Dear colleague,

The address drivers of your small SRAM must deliver each address bit $A$ and its complement $\bar A$ at the same moment. Two inverters in series give $A$, and one inverter gives $\bar A$. Both legs hang on the same input, so the design question is how to divide the permitted input capacitance between them.

## Problem

A 2-1 fork may present a total input capacitance $C_\text{in} =$ 12 fF. Each leg drives a load $C_L = HC_\text{in}$ with $H =$ 8, that is, 96 fF per leg. The model inverter has these assumed parameters:

- delay unit $\tau =$ 5 ps, the delay of an inverter without parasitics that drives a copy of itself
- parasitic delay $p =$ 1, in units of $\tau$
- gate capacitance per transistor width $c_g =$ 1 fF/µm
- ratio $r =$ 2 of n-channel to p-channel drive per unit width

Choose the three inverters so that the two legs have equal delays and the common delay is as short as possible. Find the input split, the delay and the transistor widths.

## Solution

**Delay of one inverter.** Let $C$ be the input capacitance of an inverter. All inverters have the same shape, so drive resistance scales as $1/C$ and parasitic output capacitance as $C$. Delay is taken as proportional to resistance times total output capacitance. With a load $C_\text{load}$ this gives

$$d = \tau\left(\frac{C_\text{load}}{C} + p\right).$$

Setting $W_p = rW_n$ makes the pull-up and pull-down drives equal, so the formula holds for both edges.

**The two legs.** Give the two-inverter leg the input capacitance $C_1 = bC_\text{in}$, with $0<b<1$. The single inverter then has $C_3 = (1-b)C_\text{in}$ and the delay

$$D_1 = \tau\left(\frac{H}{1-b} + p\right).$$

If the second inverter of the other leg has input capacitance $C_2$, that leg takes

$$D_2 = \tau\left(\frac{C_2}{bC_\text{in}} + \frac{HC_\text{in}}{C_2} + 2p\right).$$

The derivative with respect to $C_2$ vanishes at $C_2 = C_\text{in}\sqrt{bH}$. This is a minimum, because the sum grows without bound as $C_2\to 0$ and as $C_2\to\infty$. Both load-to-input ratios then equal $s = \sqrt{H/b}$, and

$$D_2 = \tau\left(2\sqrt{\frac{H}{b}} + 2p\right).$$

**Why balance is also fastest.** As $b$ grows, $D_1$ rises and this minimum $D_2$ falls. Moving $b$ away from their crossing in either direction therefore makes one leg slower than the common delay. The crossing minimises the later of the two arrivals, and its condition is

$$2\sqrt{\frac{H}{b}} + 2p = \frac{H}{1-b} + p.$$

**Solving for the split.** Insert $b = H/s^2$, multiply by $s^2-H$ and collect powers:

$$2s^3 + (p-H)s^2 - 2Hs - pH = 0.$$

For $p>0$ the coefficients change sign once, whatever the sign of $p-H$. By Descartes' rule there is one positive root. At $s=\sqrt H$ the left side equals $-H^2$, so the root lies above $\sqrt H$ and gives $0<b<1$. The split is thus unique.

With your numbers the equation reads

$$2s^3 - 7\,s^2 - 16\,s - 8 = 0,$$

and its positive root is $s =$ 5.190. Hence

$$b = \frac{H}{s^2} = 0.2970.$$

**Sizes.** From $C = c_g(W_n+W_p)$ and $W_p=rW_n$ follows $W_n = C/[(1+r)c_g]$.

| Inverter | $C$ (fF) | $W_n$ (µm) | $W_p$ (µm) |
|---|---:|---:|---:|
| True leg, first | 3.56 | 1.19 | 2.38 |
| True leg, second | 18.5 | 6.17 | 12.3 |
| Complement leg | 8.44 | 2.81 | 5.62 |

**Delays.** The capacitances in the table give, for the true leg,

$$D_2 = \tau\left(\frac{C_2}{C_1}+\frac{C_L}{C_2}+2p\right) = 61.9\ \text{ps},$$

and for the complement leg

$$D_1 = \tau\left(\frac{C_L}{C_3}+p\right) = 61.9\ \text{ps}.$$

The common delay is 12.38 $\tau$.

**Comparison with an equal split.** Suppose you had set $b=1/2$ and again chosen the best second inverter. The true signal would arrive after 50 ps and the complement after 85 ps, a skew of 35 ps. Balancing removes this skew and brings the later arrival forward by 23.1 ps.

As $b$ grows, the true leg becomes faster while the complement leg becomes slower. The plot shows both delays for $H =$ 8, $p =$ 1 and $\tau =$ 5 ps, with the second inverter of the true leg chosen best at each $b$. The curves cross at the balanced split, where the later arrival is earliest, and at the equal split the gap between them is the skew.

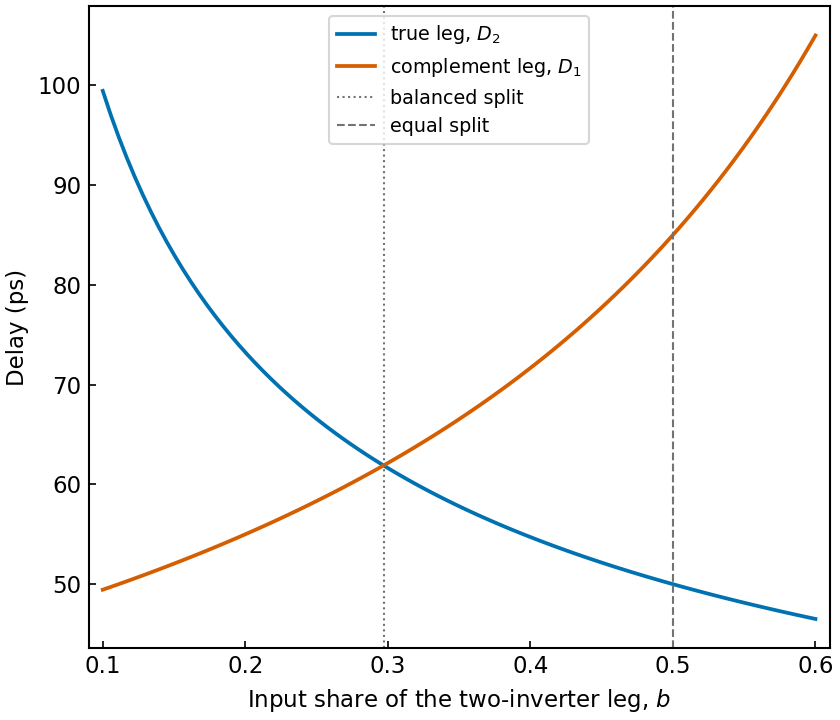

For this model driver, then, assign 29.7 % of the input capacitance to the two-inverter leg and the remaining 70.3 % to the single inverter. The single inverter needs the larger share because, at an equal split with this load, it would be the slower leg.